Let $A$ be a real nonsingular $N\times N$ matrix and $Ax=b$ with $b\neq0$. A digital unit holds $A$, $b$ and the current estimate $x_m$. One cycle of refinement consists of
\begin{equation}
r_m=b-Ax_m,\qquad (A+E_m)\,d_m=r_m,\qquad x_{m+1}=x_m+d_m ,
\label{cycle}
\end{equation}
where the middle step is done by the memory array, whose stored matrix is off by $E_m$. Vectors carry a fixed norm and matrices the operator norm induced by it. Set $k=\|A\|\,\|A^{-1}\|$, and let $h$ be a number with $\|E_m\|\le h\|A\|$ in every cycle. The claim under comment reads: if the digital steps are free of rounding and $kh<1$, then
\begin{equation}
\|x-x_{m+1}\|\le q\,\|x-x_m\|,\qquad q=\frac{kh}{1-kh},
\label{claim}
\end{equation}
and $kh<1/2$ guarantees $x_m\to x$.

\paragraph{At ``the array solves with $A+E$''.}

\textbf{Problem 1.} In a model array of ferroelectric transistors, the polarisation of each gate layer sets a channel conductance, and the channel current is linear in the voltage across it. Show how the array solves the middle step of (\ref{cycle}), and express $h$ through conductances.

\textbf{Solution.} Give each matrix entry two transistors with target conductances $G^{+}_{ij}$ and $G^{-}_{ij}$, so that entries of both signs can be stored:
\begin{equation}
A_{ij}=\frac{G_{ij}}{g_0},\qquad G_{ij}=G^{+}_{ij}-G^{-}_{ij},
\end{equation}
with $g_0$ a reference conductance. Column $j$ carries the voltage $v_j$. The two lines of row $i$ are held at zero potential and their currents are subtracted. If the actual difference is $G_{ij}+\Delta G_{ij}$, the row current is $\sum_j(G_{ij}+\Delta G_{ij})v_j$. Let a feedback loop have settled at voltages for which this current equals a drive current $g_0V_0r_i/s$, with $V_0$ a reference voltage and $s>0$ a scale factor. Reading out $d_j=s\,v_j/V_0$ gives
\begin{equation}
\sum_j\left(A_{ij}+E_{ij}\right)d_j=r_i,\qquad E_{ij}=\frac{\Delta G_{ij}}{g_0}.
\end{equation}
The reference $g_0$ drops out of $\|E\|/\|A\|=\|\Delta G\|/\|G\|$, so $h$ bounds the relative error of the conductance matrix. The factor $s$ drops out of $d$. Choosing $s=\max_i|r_i|$ anew in each cycle therefore keeps the largest drive current at $g_0V_0$ while the residual itself shrinks.

\paragraph{At the silent assumption that $A+E$ can be inverted.}

\textbf{Problem 2.} Show that $kh<1$ makes $A+E$ nonsingular, and bound its inverse.

\textbf{Solution.} Write $A+E=A(I+B)$ with $B=A^{-1}E$. Then
\begin{equation}
\|B\|\le\|A^{-1}\|\,\|E\|\le\|A^{-1}\|\,h\|A\|=kh .
\end{equation}
For every vector $v$ the triangle inequality gives
\begin{equation}
\|(I+B)v\|\ge\|v\|-\|Bv\|\ge(1-kh)\|v\| .
\end{equation}
With $kh<1$ the left side vanishes for $v=0$ alone, so the square matrix $I+B$ is nonsingular. Putting $v=(I+B)^{-1}w$ turns the inequality into $\|(I+B)^{-1}\|\le1/(1-kh)$. Since $(A+E)^{-1}=(I+B)^{-1}A^{-1}$,
\begin{equation}
\|(A+E)^{-1}\|\le\frac{\|A^{-1}\|}{1-kh}.
\label{inv}
\end{equation}

\paragraph{At ``contracts by at most $q$''.}

\textbf{Problem 3.} Derive (\ref{claim}). Where does the denominator come from, and what happens if $E_m$ changes from cycle to cycle?

\textbf{Solution.} Let $e_m=x-x_m$. Then $r_m=Ax-Ax_m=Ae_m$, and
\begin{equation}
e_{m+1}=e_m-(A+E_m)^{-1}Ae_m=(A+E_m)^{-1}\left[(A+E_m)-A\right]e_m=(A+E_m)^{-1}E_m\,e_m .
\label{rec}
\end{equation}
With $B_m=A^{-1}E_m$ the matrix on the right is $(I+B_m)^{-1}B_m$, and Problem 2 bounds its norm by $kh/(1-kh)=q$.

The denominator belongs to the inverse of the \emph{perturbed} matrix. Expanding to first order in $E_m$ would leave $B_m$ alone, with the bound $kh$, and would misplace the threshold at $kh=1$. With the denominator kept, $q<1$ means $kh<1-kh$, hence $kh<1/2$.

Nothing here requires $E_m$ to stay the same. If the polarisation drifts between cycles, each factor in the product of iteration matrices still has norm at most $q$, so
\begin{equation}
\|e_n\|\le q^{\,n}\|e_0\|
\label{power}
\end{equation}
as long as $\|E_m\|\le h\|A\|$ holds in every cycle.

\paragraph{At the error, which nobody can read off.}

\textbf{Problem 4.} The digital unit knows $r_m$ but not $e_m$. Show that the residual contracts by the same $q$, and find a stopping rule that certifies a relative error $\delta$.

\textbf{Solution.} Passing from $e_m$ to $r_m=Ae_m$ by norms would cost a factor $k$. The direct route avoids it:
\begin{equation}
r_{m+1}=r_m-A(A+E_m)^{-1}r_m=E_m(A+E_m)^{-1}r_m .
\end{equation}
By (\ref{inv}),
\begin{equation}
\|r_{m+1}\|\le h\|A\|\,\frac{\|A^{-1}\|}{1-kh}\,\|r_m\|=q\,\|r_m\| .
\end{equation}
For the stopping rule combine $\|e_n\|\le\|A^{-1}\|\,\|r_n\|$ with $\|b\|\le\|A\|\,\|x\|$:
\begin{equation}
\frac{\|e_n\|}{\|x\|}\le k\,\frac{\|r_n\|}{\|b\|}.
\end{equation}
Stopping once $\|r_n\|/\|b\|\le\delta/k$ certifies the relative error $\delta$. The factor $k$ is paid once, at the end, and not in every cycle.

\paragraph{At ``guaranteed for $kh<1/2$''.}

\textbf{Problem 5.} Can the threshold be raised if nothing but $k$ and $h$ is known? Use the Euclidean norm.

\textbf{Solution.} It cannot. Let $\sigma_1$ be the largest and $\sigma_N$ the smallest singular value of $A$, so that $k=\sigma_1/\sigma_N$, and let $u,v$ be unit vectors with $Av=\sigma_Nu$ and $A^{T}u=\sigma_Nv$. Take the fixed error
\begin{equation}
E=-h\sigma_1\,u\,v^{T},\qquad \|E\|=h\|A\| .
\end{equation}
Then $A^{-1}E=-kh\,vv^{T}$, and for $kh<1$ the recursion (\ref{rec}) acts on an error along $v$ as
\begin{equation}
(A+E)^{-1}E\,v=-\frac{kh}{1-kh}\,v=-q\,v .
\end{equation}
The bound is attained. At $kh=1/2$ this error changes sign in each cycle and keeps its length; for $1/2<kh<1$ it grows.

The opposite sign, $E=+h\sigma_1uv^{T}$, has the same norm but gives the factor $kh/(1+kh)$, which is below 1 for every $kh$. So $kh<1/2$ is sufficient for convergence, and it is the weakest condition on $kh$ that covers all errors of the given size; a particular array may converge beyond it. The harmful sign is the one that weakens $A$ along its weakest direction: the array then overestimates the correction, and the estimate overshoots.

The curve for the harmful sign bends upward and crosses 1 at $kh=1/2$, where the first-order value $kh$ and the curve for the opposite sign are still well below 1. Plotted against $kh$ is the factor by which one cycle changes the length of an error along $v$, for the two signs of $E$ and to first order; it depends on $k$ and $h$ only through their product.

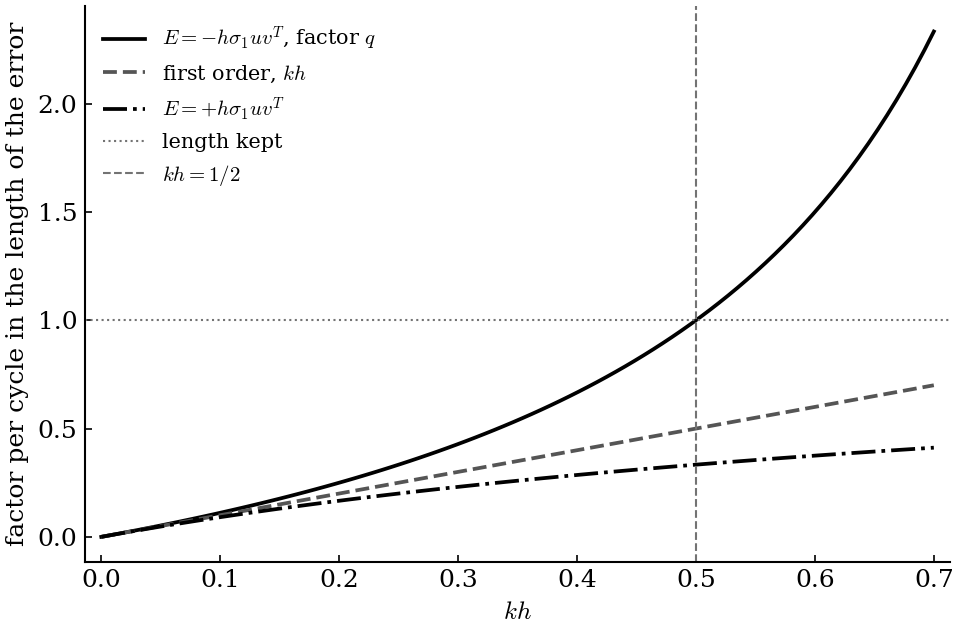

\paragraph{At ``arbitrary digital precision''.}

\textbf{Problem 6.} Let the computed residual be off by $\rho_m$ and the update by $\tau_m$, with $\|\rho_m\|\le\varepsilon\|A\|\,\|x\|$ and $\|\tau_m\|\le\varepsilon\|x\|$. How far does refinement get for $kh<1/2$?

\textbf{Solution.} The array now receives $r_m+\rho_m$, and $\tau_m$ is added to the new estimate:
\begin{equation}
e_{m+1}=(A+E_m)^{-1}E_m\,e_m-(A+E_m)^{-1}\rho_m-\tau_m .
\end{equation}
Taking norms and using (\ref{inv}),
\begin{equation}
\|e_{m+1}\|\le q\|e_m\|+g\,\varepsilon\|x\|,\qquad g=\frac{k}{1-kh}+1 .
\end{equation}
Summing the geometric series of the added terms, with $1-q=(1-2kh)/(1-kh)$, gives
\begin{equation}
\|e_n\|\le q^{\,n}\|e_0\|+C\varepsilon\|x\|,\qquad C=\frac{g}{1-q}=\frac{k+1-kh}{1-2kh}.
\label{floor}
\end{equation}
The array error $h$ enters the rate $q$ and the finite factor $C$, but there is no term in $h$ that survives when $\varepsilon\to0$. This is the content of ``arbitrary'': the final accuracy is set by the digital level $\varepsilon$, and lowering $\varepsilon$ lowers the bound on the remaining error in proportion, with the array unchanged.

\paragraph{At the numbers.}

\textbf{Problem 7.} A model array of transistors with Hf$_{0.5}$Zr$_{0.5}$O$_2$ gate layers has $h=0.03$ and stores a matrix with $k=12$, both in the Euclidean norm. Starting from $x_0=0$, a relative error of $10^{-p}$ with $p=12$ is wanted.

(a) Is convergence guaranteed, and at what rate?
(b) How many cycles suffice without rounding, and how many until the residual certifies the result?
(c) What does an assumed digital level $\varepsilon=10^{-s}$ with $s=15$ change?
(d) Conductance drift raises $h$ to an assumed $0.04$. What does this cost?

\textbf{Solution.} (a) The product is $kh=0.360$, below $1/2$, so convergence is guaranteed with
\begin{equation}
q=\frac{0.360}{1-0.360}=0.5625.
\end{equation}
From $x_0=0$ one has $e_0=x$, so $q$ also bounds the relative error of a single array solution without refinement. For $k=12$ the guarantee reaches up to $h=1/(2k)=0.0417$.

(b) By (\ref{power}) the smallest $n$ with $q^{\,n}\le10^{-p}$ suffices:
\begin{equation}
n=\left\lceil\frac{p\ln10}{\ln(1/q)}\right\rceil=49.
\end{equation}
The rule of Problem 4 asks for a relative residual of $10^{-p}/k$. Since $r_0=b$ and the residual contracts by $q$ as well, this is reached at the latest in cycle
\begin{equation}
n_r=\left\lceil\frac{p\ln10+\ln k}{\ln(1/q)}\right\rceil=53.
\end{equation}
Certification thus adds at most $4$ cycles to the guaranteed count. These counts cover the worst error of Problem 5. With its sign reversed, the largest factor per cycle is $0.265$, and $21$ cycles suffice for the same accuracy.

(c) The factor in (\ref{floor}) is $C=45.1$. After $n=49$ cycles the bound $q^{\,n}+C\varepsilon$ equals $0.615$ times the wanted $10^{-p}$, so the target is still met with the same number of cycles.

(d) Now $kh=0.480$, still below $1/2$, but $q=0.923$ and the guaranteed count rises to $346$ cycles. The drift leaves the attainable accuracy without rounding untouched and is paid for in cycles, because $\ln(1/q)$ tends to zero as $kh$ approaches $1/2$.